Which fixed point is stable when two order parameters are coupled through φ₁²φ₂²?

I am working through the momentum-shell renormalisation of two order parameters, with n₁ and n₂ components, coupled by a term proportional to wφ₁²φ₂². To first order in ε = 4 − d the isotropic fixed point should be stable for n₁ + n₂ < 4, the decoupled one for n₁n₂ + 2(n₁ + n₂) > 32, and a "biconical" one in between. At the decoupled point the eigenvalue of w should be (α₁/ν₁ + α₂/ν₂)/2, with no expansion in ε at all.

How are these statements derived? I am stuck on the biconical point, because its couplings solve a cubic equation and I cannot see how to get its stability for general n₁ and n₂. And what comes out for antiferromagnetism (n₁ = 3) competing with superconductivity (n₂ = 2)?

Answer

The three ranges follow from the one-loop flow of the quartic couplings, where a convexity argument gives the stability of the biconical point without solving the cubic. The formula for the eigenvalue of w follows from scaling.

1. Model and conventions

Let φ₁ and φ₂ be real vector fields with n₁ ≥ 1 and n₂ ≥ 1 components, and write s₁ = φ₁·φ₁ and s₂ = φ₂·φ₂. The statistical weight is exp(−H), with

H = ∫ dᵈx [ ½(∇φ₁)² + ½(∇φ₂)² + V ],
V = ½(r₁s₁ + r₂s₂) + ¼(u₁s₁² + u₂s₂² + 2w s₁s₂).   (1)

This is invariant under separate O(n₁) and O(n₂) rotations of the two fields. The numerical factors in V are a convention: multiplying a coupling by a constant changes no eigenvalue of the linearised flow. I use the abbreviations

n = n₁ + n₂,   m₁ = n₁ + 2,   m₂ = n₂ + 2,
Q = m₁m₂ = n₁n₂ + 2n + 4.

Your condition n₁n₂ + 2(n₁ + n₂) > 32 then reads Q > 36.

Lengths are measured so that the wavevector cutoff is 1. One renormalisation step integrates out the modes with exp(−dℓ) < |k| < 1 and rescales lengths to restore the cutoff. A small deviation from a fixed point that varies as exp(yℓ) has eigenvalue y. The parameters r₁ and r₂ are tuned to reach the multicritical point, where both fields are critical. A fixed point is called stable if the three remaining eigenvalues, those of u₁, u₂ and w, are negative.

Except in section 4, I assume 0 < ε ≪ 1 and treat all five couplings as quantities of order ε. Eigenvalues are wanted to first order in ε. The flow of the quartic couplings is therefore kept to second order in the couplings, and the flow of r₁ and r₂ to first order in the quartic couplings.

2. Integrating out the shell

Split the field into a slow part and a shell part. To find the change of V, take the slow part to be uniform. A uniform field has no Fourier component in the shell, so the term of H linear in the shell part vanishes. The quadratic term has the kernel k² + M, where M is the n × n matrix of second derivatives of V at the slow field.

The Gaussian integral adds ½ Tr ln(k² + M) to H for each wavevector. Per unit volume the shell holds K dℓ wavevectors, where K is the area of the unit sphere in d dimensions divided by (2π)ᵈ. With k² = 1 in the shell, the one-loop change of the potential is

δV = ½K dℓ Tr ln(1 + M) = ½K dℓ (Tr M − ½ Tr M² + …).   (2)

Since M is of order ε, the terms not written are of order ε³.

The first derivatives of V with respect to φ₁ and φ₂ are A₁φ₁ and A₂φ₂, where

A₁ = r₁ + u₁s₁ + w s₂,   A₂ = r₂ + u₂s₂ + w s₁.

Use the symmetry to point each field along the first axis of its own space, and differentiate once more. The n₁ − 1 directions transverse to φ₁ give diagonal entries A₁, and the n₂ − 1 directions transverse to φ₂ give A₂. The two longitudinal directions form a 2 × 2 block with diagonal entries A₁ + 2u₁s₁ and A₂ + 2u₂s₂ and off-diagonal entries 2w√(s₁s₂). Hence

Tr M = n₁A₁ + n₂A₂ + 2u₁s₁ + 2u₂s₂,
Tr M² = (n₁ − 1)A₁² + (A₁ + 2u₁s₁)² + (n₂ − 1)A₂² + (A₂ + 2u₂s₂)² + 8w²s₁s₂.

Multiplying out gives these coefficients:

of s₁ in Tr M:   m₁u₁ + n₂w
of s₁ in Tr M²:   2(m₁u₁r₁ + n₂w r₂)
of s₁² in Tr M²:   (n₁ + 8)u₁² + n₂w²
of s₁s₂ in Tr M²:   2w(m₁u₁ + m₂u₂ + 4w)

Those of s₂ and s₂² follow by exchanging the labels 1 and 2.

The correction of first order in the quartic couplings is a loop closed at a single vertex, which does not depend on the external wavevector. The gradient terms are thus unchanged at this order. To keep their coefficient at ½ when lengths shrink by exp(−dℓ), the fields are multiplied by exp[(d − 2)dℓ/2]. A coupling that multiplies j fields then gains the factor exp{[d − j(d − 2)/2]dℓ}. The rate is 2 for r₁ and r₂, and ε for the quartic couplings. For six fields it is −2 + 2ε, which is negative, so the sixth-order terms that (2) generates at order ε³ remain of that order and are dropped.

Adding the rescaling to (2) and comparing with (1) term by term gives

dr₁/dℓ = 2r₁ + K[m₁u₁(1 − r₁) + n₂w(1 − r₂)],
dr₂/dℓ = 2r₂ + K[m₂u₂(1 − r₂) + n₁w(1 − r₁)],   (3)

du₁/dℓ = εu₁ − K[(n₁ + 8)u₁² + n₂w²],
du₂/dℓ = εu₂ − K[(n₂ + 8)u₂² + n₁w²],
dw/dℓ = εw − Kw(m₁u₁ + m₂u₂ + 4w).   (4)

Both K and ε disappear from (4) in the variables a = Ku₁/ε, b = Ku₂/ε, c = Kw/ε and τ = εℓ:

da/dτ = a − (n₁ + 8)a² − n₂c²,
db/dτ = b − (n₂ + 8)b² − n₁c²,
dc/dτ = c(1 − m₁a − m₂b − 4c).   (5)

These equations do not contain r₁ or r₂, so the linearised flow of all five couplings is block triangular. The three quartic eigenvalues are ε times the eigenvalues of the Jacobian of (5). By (3), the other two are y = 2 − εμ, where μ is an eigenvalue of the matrix with rows (m₁a, n₂c) and (n₁c, m₂b):

μ = ½(m₁a + m₂b) ± √[¼(m₁a − m₂b)² + n₁n₂c²].   (6)

For small ε these two values of y are positive, which is why two parameters must be tuned.

3. Fixed points with c = 0

For c = 0 the first two equations of (5) are independent. They give a = 0 or 1/(n₁ + 8), and b = 0 or 1/(n₂ + 8). Every off-diagonal element of the Jacobian is proportional to c, so here the Jacobian is diagonal, with entries

1 − 2(n₁ + 8)a,   1 − 2(n₂ + 8)b,   1 − m₁a − m₂b.

The three fixed points with a = 0 or b = 0 have an entry +1 and are unstable. The fourth is the decoupled point,

a = 1/(n₁ + 8),   b = 1/(n₂ + 8),   c = 0.

Its first two eigenvalues are both −ε. Using n₁ + 8 = m₁ + 6 and n₂ + 8 = m₂ + 6, the third is

y_w = ε[1 − m₁/(m₁ + 6) − m₂/(m₂ + 6)] = ε(36 − Q)/[(n₁ + 8)(n₂ + 8)].   (7)

The decoupled point is therefore stable for Q > 36 and unstable for Q < 36.

4. The eigenvalue y_w without expansion in ε

The premises in this section are different. Assume that in dimension d each uncoupled model has a critical fixed point that is stable once its rᵢ is tuned (i = 1, 2). Its correlation length diverges as ξᵢ ∝ |tᵢ|^(−νᵢ), where tᵢ is the distance of rᵢ from its critical value. Assume also hyperscaling: the singular part of the free energy density is proportional to ξᵢ^(−d). Writing that part as |tᵢ|^(2 − αᵢ) defines the specific-heat exponent and gives αᵢ = 2 − dνᵢ.

An operator has scaling dimension Δ if its correlation function at the fixed point decays as |x|^(−2Δ). Add its integral over space to H, with a small coefficient. Under rescaling the volume element supplies exp(dℓ), with d here the dimension, and the operator supplies exp(−Δℓ). The coefficient thus has the eigenvalue y = d − Δ.

The variable tᵢ multiplies Eᵢ = sᵢ − ⟨sᵢ⟩. Its eigenvalue is 1/νᵢ, because ξᵢ shrinks as exp(−ℓ) under the flow. The dimension of Eᵢ is therefore Δᵢ = d − 1/νᵢ.

Now write the operator that w multiplies as

s₁s₂ = E₁E₂ + ⟨s₂⟩E₁ + ⟨s₁⟩E₂ + constant.

The two middle terms shift r₁ and r₂ and are absorbed in the tuning. At w = 0 the two fields are statistically independent, so the correlation function of the remaining term factorises:

⟨E₁(x)E₂(x) E₁(0)E₂(0)⟩ = ⟨E₁(x)E₁(0)⟩ ⟨E₂(x)E₂(0)⟩ ∝ |x|^(−2Δ₁ − 2Δ₂).

The product E₁E₂ has dimension Δ₁ + Δ₂. Since αᵢ/νᵢ = 2/νᵢ − d,

y_w = d − Δ₁ − Δ₂ = 1/ν₁ + 1/ν₂ − d = ½(α₁/ν₁ + α₂/ν₂).   (8)

No expansion in ε has entered. In particular, a weak coupling w dies out under the flow whenever both specific-heat exponents are negative.

To compare with (7), evaluate (6) at the decoupled point. It gives 1/νᵢ = 2 − ε(nᵢ + 2)/(nᵢ + 8), and therefore αᵢ/νᵢ = ε(4 − nᵢ)/(nᵢ + 8). Inserting these values of 1/νᵢ and d = 4 − ε in (8) reproduces (7).

5. Fixed points with c ≠ 0

At such a point (5) gives a = (n₁ + 8)a² + n₂c² > 0, and likewise b > 0. The ratios

p = a/c = u₁/w,   q = b/c = u₂/w

are then nonzero and have the sign of c. By the quotient rule and (5),

dp/dτ = c(m₂pq + 4p − 6p² − n₂),

and the equation for q follows by exchanging the labels. Define

F(p) = (6p − 4 + n₂/p)/m₂,   G(q) = (6q − 4 + n₁/q)/m₁.

With a = cp and b = cq, the flow becomes

dp/dτ = m₂a[q − F(p)],
dq/dτ = m₁b[p − G(q)],
dc/dτ = c[1 − c(m₁p + m₂q + 4)].   (9)

The fixed points are the crossings of two curves in the (p, q) plane, with c determined afterwards:

q = F(p),   p = G(q),   c = 1/(m₁p + m₂q + 4).   (10)

An invertible smooth change of variables leaves the eigenvalues at a fixed point unchanged, so we may linearise (9) in place of (5). The square brackets in the first two equations vanish at the fixed point, and with them the derivatives of those equations with respect to c. The Jacobian is again block triangular. The c direction contributes 1 − 2c(m₁p + m₂q + 4) = −1, that is y = −ε. The other two values of y/ε are the eigenvalues of the 2 × 2 matrix B with

first row (−m₂aF′, m₂a),   second row (m₁b, −m₁bG′),   (11)

where F′ = (6 − n₂/p²)/m₂ and G′ = (6 − n₁/q²)/m₁.

The off-diagonal elements of B are positive, so its eigenvalues are real. Both are negative if and only if

det B = Qab(F′G′ − 1) > 0   and   Tr B = −m₂aF′ − m₁bG′ < 0.

The first condition forces F′ and G′ to have the same sign, and the second makes that sign positive. A fixed point with c ≠ 0 is thus stable if and only if

F′ > 0,   G′ > 0,   F′G′ > 1.   (12)

This criterion has four consequences.

(i) A stable point with c ≠ 0 requires Q < 36. Indeed F′ < 6/m₂ and G′ < 6/m₁, so (12) implies 1 < F′G′ < 36/Q.

(ii) No point with c < 0 is stable. There p and q are negative, and (10) gives |q| = (6|p| + 4 + n₂/|p|)/m₂ > 6|p|/m₂. In the same way |p| > 6|q|/m₁. Multiplying the two inequalities gives Q > 36, which by (i) excludes stability.

(iii) Let (p₁, q₁) and (p₂, q₂) be two fixed points with 0 < p₁ < p₂ and 0 < q₁ < q₂. Then the second is stable and the first is not. To see this, note that F″ = 2n₂/(m₂p³) and G″ = 2n₁/(m₁q³) are positive for positive arguments, so F and G are strictly convex. The chord of F between the two points has slope σ = (q₂ − q₁)/(p₂ − p₁) > 0. The chord of G has slope 1/σ, because G maps the same two values of q back to the same two values of p. The slope of a chord of a strictly convex function lies strictly between the derivatives at its ends:

F′(p₁) < σ < F′(p₂),   G′(q₁) < 1/σ < G′(q₂).   (13)

At the second point both derivatives are positive and their product exceeds 1, so (12) holds. At the first point, if both are positive, their product is below 1, so (12) fails.

(iv) At most one point with c > 0 is stable. Suppose there were two. They have different p, since p determines q and c. At the one with smaller p we have F′ > 0, and by convexity F keeps increasing from there on. The other point therefore also has the larger q. By (iii) the first is not stable, which is a contradiction.

6. The isotropic point

Since F(1) = G(1) = 1, equations (10) have the solution p = q = 1 for all n₁ and n₂:

a = b = c = 1/(n + 8).

The quartic part of V is then proportional to (s₁ + s₂)², which is invariant under O(n) rotations of all components together. This is the isotropic point.

Here (n + 8)B has the rows (n₂ − 6, n₂ + 2) and (n₁ + 2, n₁ − 6). Its trace is n − 12 and its determinant is −8(n − 4), so its eigenvalues are −8 and n − 4. The three quartic eigenvalues are

y = −ε,   −8ε/(n + 8),   (n − 4)ε/(n + 8).   (14)

The isotropic point is stable for n < 4 and unstable for n > 4.

7. The biconical point

Now let n > 4 and Q < 36, so that the isotropic and decoupled points are both unstable. Choose the labels so that n₂ ≤ n₁. Then m₂² ≤ Q < 36, hence n₂ < 4 and F′(1) = (6 − n₂)/m₂ > 0. By convexity F increases for all p ≥ 1, and so F(p) > 1 for p > 1.

The function h(p) = G(F(p)) − p is therefore smooth for p ≥ 1, and by (10) each of its zeros is a fixed point. It vanishes at p = 1. The chain rule gives its slope there, and the linear terms of F and G give its behaviour at large p:

h′(1) = (6 − n₁)(6 − n₂)/Q − 1 = 8(4 − n)/Q,
h(p)/p → 36/Q − 1 as p → ∞.   (15)

Because n > 4, h is negative just above p = 1. Because Q < 36, it is positive at large p. By the intermediate value theorem it has a zero at some p > 1, where also q = F(p) > 1.

This is the biconical point. It has w > 0, so the fields are coupled, and it has u₁ > w and u₂ > w, so it lacks the O(n) symmetry. Apply (iii) with the isotropic point as the first point and this one as the second: the biconical point is stable.

8. The classification

For n < 4 we have Q ≤ (m₁ + m₂)²/4 < 16, so the isotropic and decoupled ranges do not overlap. For Q > 36, statement (i) excludes every stable point with c ≠ 0. For Q < 36, section 3 excludes those with c = 0, statement (ii) excludes those with c < 0, and statement (iv) leaves at most one. To first order in ε, each of the following ranges therefore has one and only one stable fixed point:

n₁ + n₂ < 4:   isotropic
n₁ + n₂ > 4 and n₁n₂ + 2(n₁ + n₂) < 32:   biconical
n₁n₂ + 2(n₁ + n₂) > 32:   decoupled

On the boundaries n = 4 and Q = 36 an eigenvalue in (14) or (7) vanishes, and the linearised flow at this order does not decide stability.

Only one curve lies below zero in each range when the largest quartic eigenvalue of each fixed point is plotted against a continuous n₁, with an assumed n₂ = 2 held fixed. The biconical curve, obtained from (10) and (11) and continued beyond its stable range, crosses the isotropic one at n₁ = 2 and the decoupled one at n₁ = 7. Both crossings lie at y = 0, where the two fixed points meet and exchange stability.

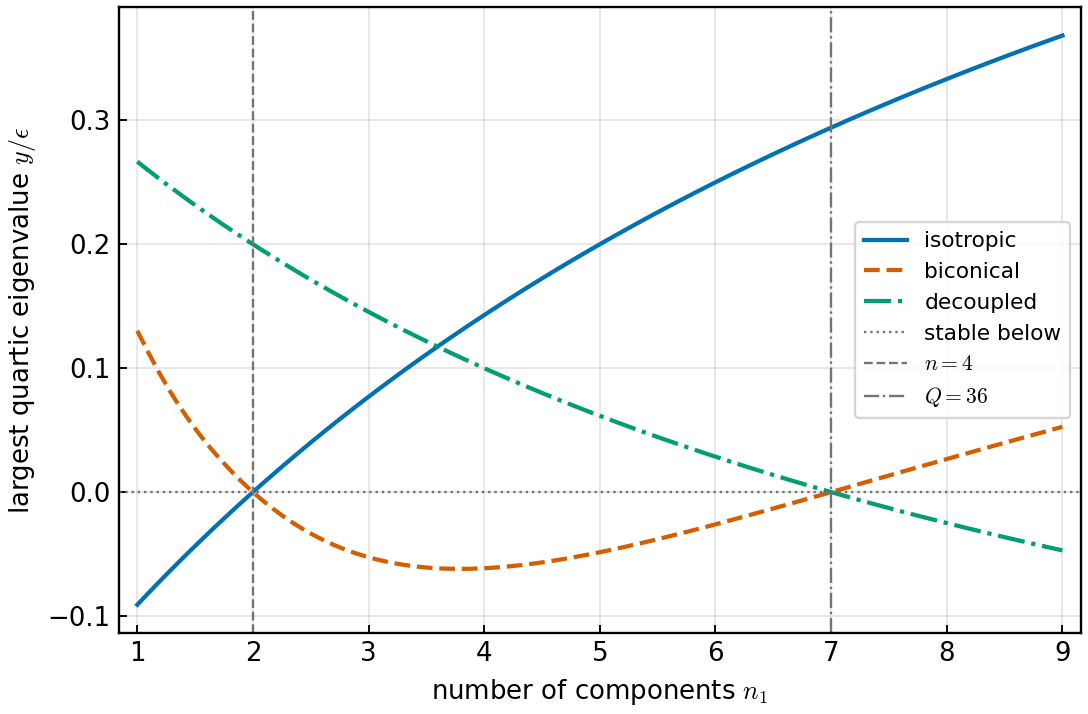

9. Antiferromagnetism and superconductivity

Take a model for a phase diagram of the Ba(Fe,Co)₂As₂ or La₂₋ₓSrₓCuO₄ type, in which temperature and doping tune r₁ and r₂. Assume that the staggered magnetisation has n₁ = 3 equivalent components, that the superconducting order parameter is one complex number, so that n₂ = 2, and that (1) contains all their interactions. The numbers below belong to this model, at first order in ε.

Here n = 5 and Q = 20, which lies in the biconical range. The first equation of (10) is q = (3p² − 2p + 1)/(2p), and the second is 6q² − 4q + 3 − 5pq = 0. Substituting the first into the second and multiplying by 2p² gives

(p − 1)(12p³ − 26p² + 13p − 3) = 0.

The factor p − 1 is the isotropic point. The cubic changes sign between p = 1 and p = 2, and its root there is p = 1.582, with q = 1.689. Equations (7), (10), (11) and (14) then give:

Isotropic: a = b = c = 0.0769
   y/ε = −1, −0.615, +0.0769 (unstable)

Decoupled: a = 0.0909, b = 0.100, c = 0
   y/ε = −1, −1, +0.145 (unstable)

Biconical: a = 0.0847, b = 0.0905, c = 0.0536
   y/ε = −1, −0.836, −0.0526 (stable)

At the decoupled point α₁/ν₁ = 0.0909 ε and α₂/ν₂ = 0.200 ε. Their mean, 0.145 ε, is the positive eigenvalue in the list, as (8) requires. This sign is a result for small ε. In d = 3 itself, under the premises of section 4, the decoupled point is stable if 1/ν₁ + 1/ν₂ < 3, with the three-dimensional exponents of the separate O(3) and O(2) models.

For small ε the stable point of the model is the biconical one, with w²/(u₁u₂) = 1/(pq) = 0.374. By (6), its two relevant eigenvalues are 2 − 0.258 ε and 2 − 0.528 ε. Once r₁ and r₂ are tuned, a small deviation of the quartic couplings from this point decays, along the slowest direction, as exp(−0.0526 εℓ).